Follow one lanthanum ion from a 5 nm oxide film dissolved under 1 mm of water. Free fluoride is raised slowly, so that solution and any solid LaF$_3$ stay at equilibrium. The calculation uses rough constants and ideal ions, and it grants lanthanum a complex it lacks in reality: a stable LaF$_4^-$, with formation constant $\beta_4$ from La$^{3+}$ and four F$^-$.

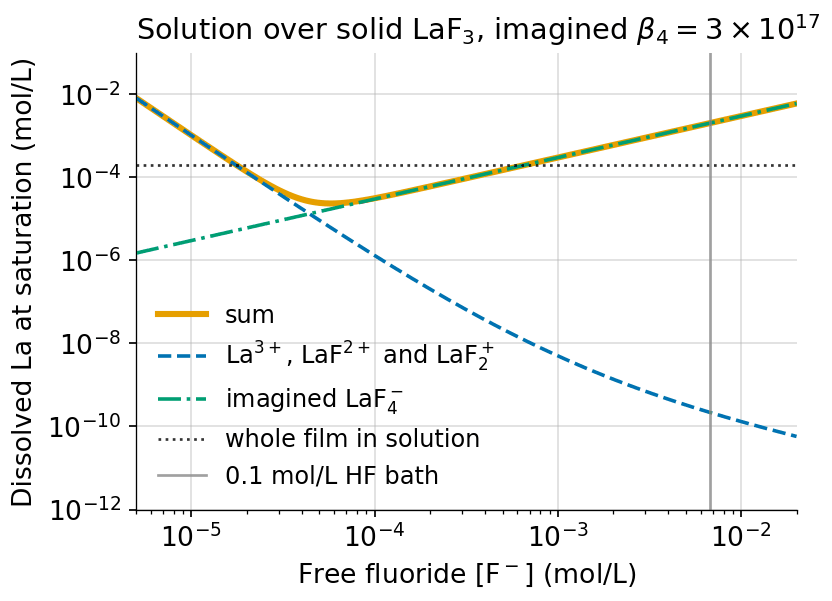

**Left edge, orange above dotted.** The orange curve is what the water could hold; the dotted line is all the lanthanum there is. With capacity to spare, no solid forms. Our ion is dissolved, most probably as bare La$^{3+}$.

**First meeting of orange and dotted.** Read the fluoride concentration below this crossing: here the first LaF$_3$ appears. From now on our ion may be caught in the solid.

**Steep part of the blue curve.** One decade to the right costs almost three decades of lanthanum. The solid takes three fluorides per lanthanum, so a dissolved species already carrying $n$ fluorides changes as $[\mathrm{F^-}]^{\,n-3}$. The slope therefore counts fluorides: $-3$ for the bare ion, $+1$ for LaF$_4^-$.

**Bottom of the orange curve.** Capacity is about $2\times10^{-5}$ mol/L, against $2\times10^{-4}$ for the whole film. Our ion has roughly one chance in ten of being in solution.

**Just left of that bottom, where blue and teal cross.** The minimum doesn't sit at the crossing. For the sum to be level, the blue loss must equal the teal gain. Blue falls with a slope near $-3$ while teal rises with slope $+1$, so teal must be nearly three times as large. At its scarcest, dissolved lanthanum is already about three-quarters LaF$_4^-$.

**Second meeting of orange and dotted.** The last solid disappears. The fluoride that trapped our ion has now released it, with a fourth fluoride attached and the charge reversed from $+3$ to $-1$. Further right, the orange curve is unused capacity; the actual concentration stays on the dotted line.

**Grey line, between dotted and orange.** This is the free fluoride in 0.1 mol/L HF. Teal is proportional to $\beta_4$, so weakening the complex slides it straight down. The vertical gap here tells you by what factor $\beta_4$ could shrink before solid LaF$_3$ returned in this bath.

**Grey line, down at blue.** Now remove the imagined complex. The blue species together hold about $2\times10^{-10}$ mol/L, and

$$\frac{2\times10^{-10}}{2\times10^{-4}}=10^{-6}.$$

They offer our ion one chance in a million. A neutral dissolved LaF$_3$, not drawn, would add a horizontal line, since $n=3$. Even at $10^{-8}$ mol/L it would hold only one lanthanum in 20 000. Our ion almost certainly sits in solid fluoride.

**Right end of blue.** The curve has flattened towards slope $-1$. By the counting rule, $n=2$: the lanthanum counted by this curve is now mostly LaF$_2^+$. These ions still carry one fluoride fewer than the solid, so adding more fluoride still lowers their number.